# Power-limited pitch for vertical bandwidth

Two stacked dies exchange data through an array of vertical links. A finer pitch puts more links into each unit of area, and every bit that a link carries releases heat. We derive the largest bandwidth per area that respects both the speed of a link and a limit on that heat. At each **Predict** prompt, work out an answer before reading on.

## 1. Premises and notation

A *link* is one vertical signal conductor, such as a pair of bonded pads or a through-silicon via, together with its driver and receiver. A bit is a pure count, so a bit rate has the dimension of inverse time and an energy per bit has the dimension of energy. Each transmitted bit is counted once, whichever way it travels, and every transmitted bit counts as data. Rates and powers are time averages.

**P1, geometry.** A region of the interface, of area $A$, is tiled by $N$ square cells of side $p$, the pitch. Each cell holds one link, and any supply or return conductors fit inside the same cells. The region contains a whole number of cells at each pitch. Since results are stated per area, $p$ can be treated as a continuous variable.

**P2, speed.** Link $i$ carries a bit rate $b_i$ that can be set to any value in the range $0\le b_i\le B$. The maximum rate $B$ is the same for all links and depends neither on the pitch nor on the activity of other links.

**P3, energy.** Each bit dissipates a mean energy $E$, independent of the pitch and of the rate. An idle link dissipates nothing. All of this energy, including that of the driver and receiver, is charged to the interface.

**P4, power allowance.** The total power of the links divided by $A$ may not exceed an allowed power density $q$, which is independent of the pitch.

The quantities $p$, $B$, $E$ and $q$ are positive. With $P_i$ the power of link $i$, define the bandwidth per area $D$ and the link power per area $w$ by

$$D=\frac{1}{A}\sum_{i=1}^{N}b_i,\qquad w=\frac{1}{A}\sum_{i=1}^{N}P_i. \tag{1}$$

The problem is to find $D_{\max}$, the largest value of $D$ over all choices of the rates $b_i$ that satisfy P2 and P4.

## 2. The bound set by geometry

> **Predict.** Leave heat aside and run every link at its maximum rate. By what factor does the bandwidth per area change when the pitch is halved?

By P1 the area is $A=Np^2$, so the number of links per area is

$$\frac{N}{A}=\frac{1}{p^2}. \tag{2}$$

By P2 each of the $N$ terms in the sum for $D$ is at most $B$. The sum is therefore at most $NB$, and

$$D\le\frac{NB}{A}=\frac{B}{p^2}. \tag{3}$$

Equality holds when every link runs at $B$. Halving the pitch doubles the number of links along each of the two directions in the plane, so this bound rises by a factor of four. It grows without limit as $p$ tends to zero.

## 3. The bound set by power

A link that carries $b_i$ bits per unit time, each costing $E$, dissipates by P3 the power

$$P_i=Eb_i. \tag{4}$$

> **Predict.** Insert this power into the definition of $w$. Does the pitch remain in the relation between $w$ and $D$? Could an uneven distribution of traffic, with some links fast and others slow, carry more data for the same heat?

Because $E$ is common to all links, it can be taken outside the sum:

$$w=\frac{1}{A}\sum_{i=1}^{N}Eb_i=E\,\frac{1}{A}\sum_{i=1}^{N}b_i=ED. \tag{5}$$

The pitch does not appear, and neither does the distribution of the rates. Two traffic patterns with the same total rate release the same total heat, whether they use few links or many. An uneven distribution therefore gains nothing.

Premise P4 requires $w\le q$. Dividing by the positive energy $E$ gives the second bound,

$$D\le\frac{q}{E}. \tag{6}$$

The dimensions agree with those of Eq. (3): a power per area divided by an energy is an inverse time per area.

## 4. Reaching the smaller bound

Every permitted choice of rates obeys both Eq. (3) and Eq. (6), so $D$ cannot exceed the smaller of the two right-hand sides. To show that this smaller value is the maximum, we must also produce a permitted choice of rates that reaches it.

> **Predict.** Give all links the same rate $b$. How much power may one cell dissipate, and what is the largest $b$ that it can then sustain?

A cell has area $p^2$, so its share of the allowance is $qp^2$. At an energy $E$ per bit, this share pays for a rate $qp^2/E$. The link also has to stay at or below $B$. Choose therefore

$$b=\min\!\left(B,\ \frac{qp^2}{E}\right) \tag{7}$$

for every link. This rate is positive and at most $B$, so P2 is met. The power density is $w=Eb/p^2$, which is at most $q$ because $b\le qp^2/E$, so P4 is met. The bandwidth per area is $D=b/p^2$. Dividing both entries of a minimum by the same positive number preserves their order, so this $D$ equals the smaller of the two bounds. The upper bound is thus attained, and under P1 to P4

$$\boxed{D_{\max}(p)=\min\!\left(\frac{B}{p^2},\ \frac{q}{E}\right)} \tag{8}$$

We call the interface *pitch-limited* when the first entry is the smaller and *power-limited* when the second is.

## 5. The crossover pitch

> **Predict.** One entry in Eq. (8) falls with increasing pitch and the other is constant. At what pitch are they equal, and on which side of that pitch does power set the limit?

The function $B/p^2$ decreases strictly from arbitrarily large values towards zero, so it equals the positive constant $q/E$ at a single pitch $p_*$. Multiplying $B/p_*^2=q/E$ by $Ep_*^2$ gives

$$EB=qp_*^2. \tag{9}$$

The left side is the power of one link at full rate, and the right side is the allowance of one cell. At the crossover, a cell is just large enough to pay for its link at full rate. The positive root is

$$\boxed{p_*=\sqrt{\frac{EB}{q}}} \tag{10}$$

Substituting $B=qp_*^2/E$ into Eq. (8) expresses the result through the ratio of the two pitches:

$$D_{\max}=\frac{q}{E}\,\min\!\left(1,\ \frac{p_*^2}{p^2}\right). \tag{11}$$

For $p>p_*$ the interface is pitch-limited. All links run at $B$, and they use the fraction $p_*^2/p^2$ of the power allowance. For $p<p_*$ the interface is power-limited. The whole allowance is used, and $D_{\max}=q/E$ whatever the pitch. The logarithmic slope $d\ln D_{\max}/d\ln p$ is $-2$ above the crossover and $0$ below it. **Below $p_*$, a finer pitch adds no bandwidth as long as $E$ and $q$ stay fixed.**

> **Predict.** Below the crossover, halving the pitch still gives four times as many links. What happens to the rate of each?

Define the utilisation $u$ as the mean rate of a link divided by $B$. Equations (7) and (9) give, at maximum bandwidth,

$$u=\frac{b}{B}=\min\!\left(1,\ \frac{p^2}{p_*^2}\right). \tag{12}$$

Below the crossover, halving the pitch cuts the rate per link to one quarter. The number of links per area goes as $1/p^2$ and the rate per link as $p^2$, so their product stays constant.

The same total can also be carried with uneven rates. The allowance $qA$ pays for $qA/(EB)=A/p_*^2$ links at full rate, a number smaller than $N$ when $p<p_*$. Run the whole-number part of that many links at $B$, give the remainder of the traffic to one further link, and leave the others idle. By Eq. (5), this pattern has the same $w$ and the same $D$ as the uniform one.

> **Predict.** An interface is power-limited. Which change raises its bandwidth: doubling $B$, halving $E$, or doubling $q$?

Taking the logarithm of Eq. (10) and differentiating gives

$$\frac{dp_*}{p_*}=\frac12\left(\frac{dE}{E}+\frac{dB}{B}-\frac{dq}{q}\right). \tag{13}$$

Doubling $B$ moves the crossover to a coarser pitch, by the factor $\sqrt2$, and leaves the ceiling $q/E$ unchanged. The interface remains power-limited and gains no bandwidth, although the same bandwidth can now be reached with half as many links per area.

Halving $E$ or doubling $q$ doubles the ceiling and moves the crossover to $p_*/\sqrt2$. The bandwidth doubles if the actual pitch is at or below this new crossover. If the pitch lies between the old and new crossovers, the interface becomes pitch-limited, and the gain is the smaller factor $p_*^2/p^2$, with $p_*$ the old value.

Equation (8) can also be read as a design condition. A minimum reaches a target $D_t$ when both of its entries do, and it falls short when either does not. The necessary and sufficient conditions for reaching $D_t$ are therefore

$$p\le\sqrt{\frac{B}{D_t}}\qquad\text{and}\qquad E\le\frac{q}{D_t}. \tag{14}$$

The second condition contains no pitch, so no choice of pitch can make up for violating it.

## 6. A low-swing circuit that satisfies P3

To connect $E$ with circuit quantities, take the following model link. The signal conductor is a constant capacitance $C$ to ground, with logic levels $0$ and $V_s$, where $V_s$ is the swing. On a rising edge, the driver connects the conductor through a dissipative path to a supply at $V_d\ge V_s$ and stops the current when the conductor reaches $V_s$. On a falling edge, it discharges the conductor to ground through a dissipative path.

Every edge is completed within one bit period at all rates up to $B$. An idle link holds its last level and draws no current. Successive bits are independent, with zero and one equally likely. Clocking and reception cost a further fixed energy $E_f$ per bit.

> **Predict.** The swing is halved while the supply voltage stays fixed. Does the heat from charging and discharging the conductor fall by a factor of two or of four?

Let $v$ be the voltage of the conductor. During a rising edge the current is $C\,dv/dt$ and the voltage across the charging path is $V_d-v$. The heat released is the time integral of their product. Changing the variable from $t$ to $v$ gives

$$Q_\uparrow=C\int_0^{V_s}(V_d-v)\,dv=CV_dV_s-\tfrac12CV_s^2. \tag{15}$$

During a falling edge the voltage across the discharge path is $v$ and the current through it is $-C\,dv/dt$, with $v$ running from $V_s$ to zero. Hence

$$Q_\downarrow=C\int_0^{V_s}v\,dv=\tfrac12CV_s^2. \tag{16}$$

Neither result contains the resistance of the path or the duration of the edge. Their sum, $CV_dV_s$, equals the charge $CV_s$ drawn from the supply times the supply voltage, as conservation of energy requires.

The four pairs of successive bits, $00$, $01$, $10$ and $11$, each have probability $1/4$. One pair makes a rising edge, one makes a falling edge, and two make no edge. The mean energy per bit is therefore

$$E=E_f+\tfrac14Q_\uparrow+\tfrac14Q_\downarrow=E_f+\tfrac14CV_dV_s. \tag{17}$$

This energy is independent of the bit rate, so the model satisfies P3 provided that $C$, $E_f$ and the two voltages do not change with pitch. Halving the swing at fixed supply halves the second term, because half as much charge is drawn from the same voltage. If $E_f>0$, the total energy falls by less than a factor of two, and the ceiling $q/E$ rises by less than a factor of two.

## 7. A thermal model that satisfies P4

To connect $q$ with a temperature limit, take a model stack in which all heat is released steadily and uniformly in the plane $z=0$. The links contribute the power density $w$, and other circuits contribute a fixed power density $q_L$. No heat leaves through the side $z<0$. On the other side lies a slab of thickness $\ell$ and constant thermal conductivity $k$. Its far face passes heat to a coolant at temperature $T_c$ with a constant heat transfer coefficient $h$. None of these parameters depends on the pitch. The source plane may be at most $\Delta T$ warmer than the coolant.

> **Predict.** How much power density is left for the links? Does the allowance grow without limit if the slab is thinned towards zero thickness?

In the steady state, with no sources inside the slab, the heat flux is the same at every depth. Fourier's law and the condition at the cooled face read

$$-k\frac{dT}{dz}=q_L+w,\qquad h\,[T(\ell)-T_c]=q_L+w. \tag{18}$$

The second equation fixes $T(\ell)$. Integrating the first from $z$ to $\ell$ then gives

$$T(z)=T_c+(q_L+w)\left(\frac1h+\frac{\ell-z}{k}\right). \tag{19}$$

The temperature is highest at $z=0$, where

$$T(0)-T_c=r\,(q_L+w),\qquad r=\frac{\ell}{k}+\frac1h. \tag{20}$$

Here $r$ is the thermal resistance of a unit area. Requiring this rise to be at most $\Delta T$ and solving for $w$ gives $w\le q$, with

$$q=\frac{\Delta T}{r}-q_L. \tag{21}$$

This has the form of P4 provided that $\Delta T>rq_L$, which means that the other circuits leave some temperature margin for the links.

Thinning the slab lowers $r$ and raises $q$, but $r$ remains greater than $1/h$. The allowance therefore stays below $h\,\Delta T-q_L$ and approaches that value as $\ell$ tends to zero. By Eq. (10), the crossover in this model obeys

$$p_*>\sqrt{\frac{EB}{h\,\Delta T-q_L}} \tag{22}$$

at every positive thickness for which $q>0$.

## 8. When the energy per bit falls with pitch

Now relax P3 by letting the energy be a function $E(p)$, still independent of the rate. The argument of Sections 2 to 4 was carried out at one fixed pitch, so Eq. (8) remains true with $E(p)$ in place of $E$.

Suppose the interface is power-limited at a pitch $p_1$, where it delivers $q/E(p_1)$. At a finer pitch $p_2$ it delivers at most $q/E(p_2)$. A gain in bandwidth at fixed $q$ thus requires $E(p_2)<E(p_1)$. To keep every link at full rate, the power of one link must fit within the allowance of one cell, which requires

$$E(p)\le\frac{qp^2}{B}. \tag{23}$$

The largest permitted energy per bit falls in proportion to the cell area.

> **Predict.** Suppose part of the capacitance shrinks with the cell area and the rest is fixed. Does the bandwidth now grow without limit as the pitch tends to zero?

Take $C=C_0+c_Ap^2$ in Eq. (17), where $C_0$ is a fixed capacitance and $c_A$ is a constant capacitance per cell area, both positive. Then

$$E(p)=E_0+\kappa p^2,\qquad E_0=E_f+\tfrac14C_0V_dV_s,\qquad \kappa=\tfrac14c_AV_dV_s. \tag{24}$$

With all links at full rate, the power density would be

$$\frac{E(p)B}{p^2}=\frac{E_0B}{p^2}+\kappa B. \tag{25}$$

If $q\le\kappa B$, this exceeds the allowance at every pitch, and the interface is power-limited throughout. If $q>\kappa B$, setting Eq. (25) equal to $q$ gives a single crossover,

$$p_c=\sqrt{\frac{E_0B}{q-\kappa B}}. \tag{26}$$

Below it, $D_{\max}=q/(E_0+\kappa p^2)$. This rises as the pitch shrinks, but it tends to the finite value $q/E_0$. At the crossover the bandwidth per area is $B/p_c^2=(q-\kappa B)/E_0$. The whole gain available from further shrinking is therefore

$$\frac{\lim_{p\to0}D_{\max}(p)}{D_{\max}(p_c)}=\frac{q}{q-\kappa B}. \tag{27}$$

The part of the energy that does not shrink sets the final ceiling. As $\kappa$ tends to zero, the gain tends to one and Eq. (26) reduces to Eq. (10).

## 9. When idle links draw power

Return to a constant $E$ and relax a different part of P3. Let every link draw a standby power $P_0>0$ in addition to $Eb_i$, whether or not it carries data.

> **Predict.** Is the bandwidth still constant at fine pitch, or does it now have a peak?

Adding $NP_0$ to the total power and using Eq. (2) changes Eq. (5) into

$$w=ED+\frac{P_0}{p^2}. \tag{28}$$

For pitches below $p_0=\sqrt{P_0/q}$, the standby term alone exceeds $q$, and no choice of rates is permitted. For $p\ge p_0$, the allowance left for data is $q-P_0/p^2$. Repeating Section 4 with this allowance in place of $q$ gives

$$D_{\max}=\min\!\left(\frac{B}{p^2},\ \frac{q-P_0/p^2}{E}\right). \tag{29}$$

The first entry decreases with $p$, while the second increases with $p$ from zero at $p_0$. Their minimum follows the increasing entry until the two cross and the decreasing entry afterwards, so it peaks at the crossing. Equating the entries and multiplying by $Ep^2$ gives $EB=qp^2-P_0$. The peak therefore has the position and height

$$p_s=\sqrt{\frac{EB+P_0}{q}},\qquad D_s=\frac{qB}{EB+P_0}. \tag{30}$$

Below $p_s$, a finer pitch lowers the bandwidth, because each added link takes power that could have paid for data.

Switching unused links off completely cannot raise the bandwidth above $D_s$. Since $b_i\le B$, each powered link dissipates $Eb_i+P_0\ge(E+P_0/B)\,b_i$. Summing over the powered links gives $w\ge(E+P_0/B)D$, and P4 then requires $D\le qB/(EB+P_0)=D_s$.

## 10. Numerical illustration

Take low-swing links with an energy $E$ of 0.02 pJ per bit and a maximum rate $B$ of 5 Gbit/s, obeying P1 to P4. For the allowance, use the model stack of Section 7 with the following assumed parameters. The results that depend on them belong to this model.

| Assumed parameter | Value |
|---|---|
| Slab thickness $\ell$ | 500 µm |
| Thermal conductivity $k$ | 100 W/(m K) |
| Heat transfer coefficient $h$ | 2 W/(cm² K) |
| Allowed temperature rise $\Delta T$ | 55 K |
| Power density of other circuits $q_L$ | 75 W/cm² |

Equation (20) gives a resistance $r$ of 0.550 cm² K/W. The stack can remove 100 W/cm² within its temperature limit, so by Eq. (21) the allowance $q$ for the links is 25 W/cm². One link at full rate dissipates $EB$, which is 0.100 mW.

> **Predict.** Find the cell area whose allowance pays for one such link. Then decide which step adds bandwidth: halving the pitch from 50 µm to 25 µm, or halving it from 10 µm to 5 µm.

By Eq. (9) the cell area is 400 µm², so the crossover pitch $p_*$ is **20 µm**. The ceiling $q/E$ is **12.5 Tbit/(s mm²)**. Equations (3), (8), (7) and (5) give the successive columns below.

| Pitch (µm) | $B/p^2$ in Tbit/(s mm²) | $D_{\max}$ in Tbit/(s mm²) | Rate per link (Gbit/s) | $w$ (W/cm²) |
|---|---|---|---|---|
| 50 | 2 | 2 | 5 | 4 |
| 25 | 8 | 8 | 5 | 16 |
| 20 | 12.5 | 12.5 | 5 | 25 |
| 10 | 50 | 12.5 | 1.25 | 25 |
| 5 | 200 | 12.5 | 0.312 | 25 |

The first halving lies above the crossover and multiplies the bandwidth by four. The second lies below it and leaves the bandwidth unchanged, with each link carrying one quarter of its former rate.

> **Predict.** Keep the pitch at 10 µm. Could thinning the slab allow all links to run at full rate? What energy per bit would allow it?

At this pitch, full-rate operation would release 100 W/cm² in the links. By Eq. (20) the temperature rise would be 96.2 K, above the allowed 55 K. By Eq. (22), thinning cannot bring the crossover below 16.9 µm, which is still coarser than the chosen pitch. With the original slab, Eq. (23) requires an energy of at most 0.00500 pJ per bit, one quarter of the given value.

An assumed standby power $P_0$ of 0.005 mW per link would place the peak of Eq. (30) at a pitch of 20.5 µm, with a height of 11.9 Tbit/(s mm²). With all links powered at a pitch of 10 µm, Eq. (29) would give the lower value of 10 Tbit/(s mm²).

As the pitch shrinks, the maximum bandwidth per area climbs along the geometric bound $B/p^2$ and then levels off at $q/E$ below the crossover of 20 µm. With a standby power of 0.005 mW and all links powered, it instead peaks at a slightly coarser pitch and then falls. The curves are drawn on logarithmic axes for $E$ = 0.02 pJ per bit, $B$ = 5 Gbit/s and the model's allowance $q$ = 25 W/cm².

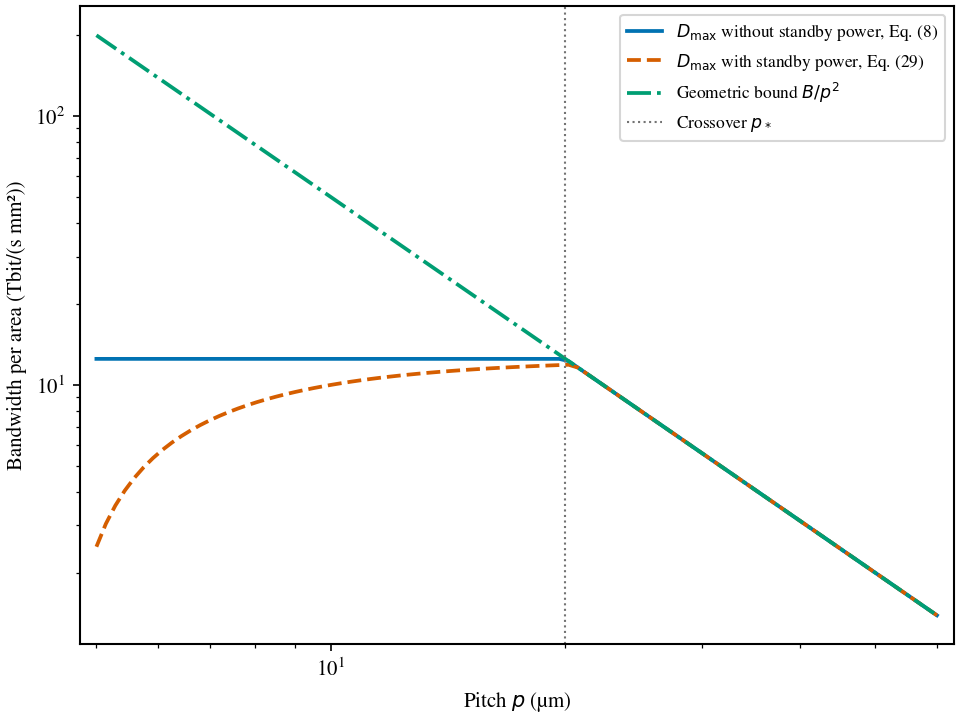

Without standby power, links of 0.02 pJ per bit and 5 Gbit/s use the model's whole allowance at a pitch of 20 µm, and every finer pitch has the same maximum of 12.5 Tbit/(s mm²).